\section*{Response of the renormalisation-group logarithms in the tau moment}

A lepton of mass $M$ and unit charge, the tau, has the anomaly $a=(g-2)/2$. The vacuum is polarised by $N$ lighter leptons of common mass $m$ and charge $q$, in units of $e$. We set $\hbar=c=1$, use pole masses and the on-shell coupling $x=\alpha/\pi$, and write
\begin{equation}
L=\ln\frac{M}{m},\qquad n=Nq^2,\qquad k=Nq^4 .
\end{equation}
We keep the graphs without light loops and those in which every light loop belongs to a photon self-energy insertion; light-by-light graphs with a light loop are excluded. Dropping terms that vanish as $m/M\to0$ defines the asymptotic series
\begin{equation}\label{eq:series}
a=\tfrac12x+c_2(L)\,x^2+c_3(L)\,x^3+O(x^4),
\end{equation}
to which the predictions below refer. The reference case is the tau with muon loops: $N=q=1$ and the given value $L=2.82$.

\paragraph{Question.}
How do $c_2$ and the logarithms in $c_3$ respond to each of four assumed changes? (a) The light mass is divided by $2$. (b) It is multiplied by $2$. (c) A second lepton of mass $m$ and unit charge is added, so that $N=2$. (d) The muon is replaced by $N=4$ leptons of mass $m$ and charge $q=0.5$.

\paragraph{The logarithms.}
At spacelike momentum $Q\gg m$ the light loops turn the coupling into $x/(1-P)$, where through two loops
\begin{align}
P&=n\,x\,p(Q^2/m^2)+k\,x^2\left[\tfrac14\ln(Q^2/m^2)+\kappa\right],\\
p(r)&=2\int_0^1\!dz\,z(1-z)\ln[1+rz(1-z)]\;\longrightarrow\;\tfrac13\ln r-\tfrac59 .
\end{align}
Here $p$ is the one-loop polarisation, the bracket in $P$ is the Jost--Luttinger asymptote, and $\kappa$ is a constant. By Kinoshita's theorem on mass singularities, the retained graphs have a finite limit as $m\to0$ when expressed through the coupling $x_M$ at $Q=M$. Thus, at fixed $N$ and $q$, $a$ depends on $L$ and $x$ only through $x_M$, with
\begin{equation}
\frac1{x_M}=\frac1x-n\left(\tfrac23L-\tfrac59\right)-kx\left(\tfrac12L+\kappa\right)+O(x^2).
\end{equation}
Changes of $L$ and $x$ that preserve $x_M$ preserve $a$, so
\begin{equation}\label{eq:rg}
\left(\frac{\partial}{\partial L}-\beta\,x\frac{\partial}{\partial x}\right)a=0,\qquad
\beta=\tfrac23nx+\tfrac12kx^2+O(x^3).
\end{equation}
Inserting \eqref{eq:series} and comparing powers of $x$ gives
\begin{equation}\label{eq:slope}
\frac{dc_2}{dL}=\frac n3,\qquad S\equiv\frac{dc_3}{dL}=\frac43\,n\,c_2+\frac k4 .
\end{equation}

The constant in $c_2$ comes from the graphs. A chain of $j$ one-loop light insertions in the Schwinger graph contributes $n^jx^{j+1}I_j$, where
\begin{equation}\label{eq:chain}
I_j=\int_0^1\!dy\,(1-y)\left[p\!\left(\frac{e^{2L}y^2}{1-y}\right)\right]^j .
\end{equation}
The asymptotic form of $p$ gives $I_1=L/3-25/36$. Adding the Petermann--Sommerfield coefficient $A$ of the two-loop graphs without light loops,
\begin{equation}\label{eq:c2}
c_2=A+n\left(\frac L3-\frac{25}{36}\right),\qquad
A=\frac{197}{144}+\frac{\pi^2}{12}-\frac{\pi^2}{2}\ln2+\frac34\zeta(3)=-0.3285.
\end{equation}
Integration of $S$ yields the three-loop logarithms $\Lambda=c_3(L)-c_3(0)$:
\begin{equation}\label{eq:logs}
\Lambda=\frac29n^2L^2+\left(\frac43nA-\frac{25}{27}n^2+\frac k4\right)L .
\end{equation}
For $n=k=1$ this is
\begin{equation}
\Lambda=\frac29L^2+\left[\frac{31}{27}+\frac{\pi^2}{9}-\frac{2\pi^2}{3}\ln2+\zeta(3)\right]L ,
\end{equation}
a parabola with linear coefficient $-1.114$ and minimum at $L_*=2.51$. The reference case lies above $L_*$, with $c_2=-0.0829$ and $S=0.139$.

\paragraph{Prediction by reasoning.}
A shift $L\to L+\delta$ from the reference case leaves $c_3(0)$ unchanged, so
\begin{equation}
\Delta c_2=\tfrac13\delta,\qquad \Delta c_3=\Delta\Lambda=S\delta+\tfrac29\delta^2 .
\end{equation}

(a) A lighter lepton screens the charge over a wider range of momenta, so $x_M$ grows. With $\delta=\ln2$, $c_2$ rises by $\frac13\ln2$. Both terms of $\Delta c_3$ are positive, and $c_3$ rises too.

(b) With $\delta=-\ln2$, $c_2$ falls by the same amount. The two terms of $\Delta c_3$ now compete. Since $S$ is slightly below $\frac29\ln2=0.154$, the step crosses the minimum and ends slightly higher: $c_3$ rises again, by much less than in (a).

The plot compares the parabola $\Lambda(L)$ for $n=k=1$ with its tangent at the reference case $L=2.82$, which keeps only the term $S\delta$ of $\Delta\Lambda$. The tangent alone would give a fall in (b), at $L=2.13$, but the parabola turns at $L_*=2.51$ and is back just above the reference value there. In (a), at $L=3.51$, the same quadratic term $\frac29\delta^2$ adds to the rise of the tangent.

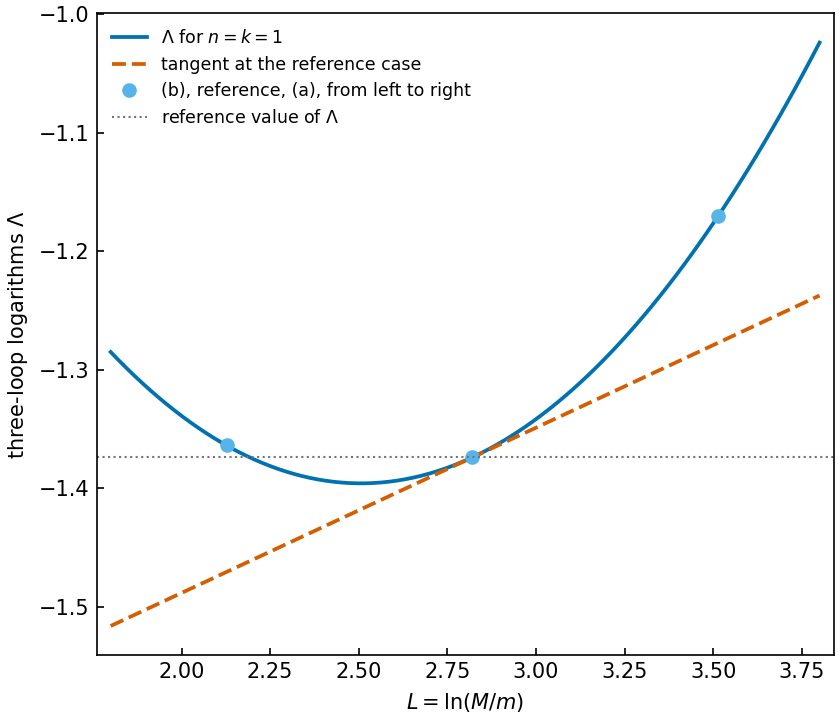

(c) Now $n=k=2$. Because $L>25/12$, the extra loop adds a positive $I_1=0.246$ to $c_2$, enough to reverse its sign. Both terms of $S$ are then positive, and $S>1/2$. For $n=k$, the parts of $\Lambda$ quadratic and linear in $n$ are both negative, since $L<25/6$ and $\frac43A+\frac14<0$. Hence $\Lambda$ is multiplied by a factor between 2 and 4.

(d) Here $n=1$ and $k=1/4$. The one-loop term of $\beta$ and the coefficient $c_2$ are unchanged, while the two-loop term of $\beta$ is quartered. Therefore $\Lambda$ falls by $3L/16$, and $S$ falls by $3/16$, enough to make it negative.

\paragraph{Calculation.}
Equations \eqref{eq:slope}, \eqref{eq:c2} and \eqref{eq:logs} give the following values.
\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $L$ & $c_2$ & $\Delta c_2$ & $\Lambda$ & $\Delta\Lambda$ & $S$\\
\hline
reference & $2.82$ & $-0.083$ & $0$ & $-1.374$ & $0$ & $0.139$\\
(a) & $3.51$ & $0.148$ & $0.231$ & $-1.171$ & $0.203$ & $0.448$\\
(b) & $2.13$ & $-0.314$ & $-0.231$ & $-1.364$ & $0.010$ & $-0.169$\\
(c) & $2.82$ & $0.163$ & $0.246$ & $-4.436$ & $-3.062$ & $0.934$\\
(d) & $2.82$ & $-0.083$ & $0$ & $-1.903$ & $-0.529$ & $-0.048$\\
\hline
\end{tabular}
\end{center}
The three-loop response in (b) is about a twentieth of that in (a), and in (c) $\Lambda$ is multiplied by $3.23$. With $\alpha^{-1}=137.036$, the two-loop shifts of the anomaly are $10^6x^2\Delta c_2=\pm1.25$ in (a) and (b), and $1.32$ in (c). The three-loop shifts are $10^9x^3\Delta c_3=2.55$ in (a) and $0.127$ in (b).

In (c) and (d), $\Delta\Lambda$ is the logarithmic part of $\Delta c_3$; equation \eqref{eq:rg} leaves the change of $c_3(0)$ undetermined. The coefficient of $n^2$ in $c_3$ follows directly from \eqref{eq:chain}:
\begin{equation}
I_2=\frac29L^2-\frac{25}{27}L+\frac{317}{324}+\frac{\pi^2}{27}.
\end{equation}
Its logarithms confirm the $n^2$ terms of \eqref{eq:logs}. At the reference $L$ they sum to $-0.844$, while the constant brings $I_2$ to the positive value $0.500$.

Keeping the full $p(r)$ in $I_1$ measures the dropped mass terms at two loops. Numerical integration gives $I_1=0.361$ and $c_2=0.033$ in the reference case, so the sign reversal of $c_2$ in (c) is a property of the asymptotic series. It gives $\Delta c_2=0.179$ in (a) and $-0.146$ in (b): both responses keep the predicted sign and are smaller in magnitude than $\frac13\ln2$.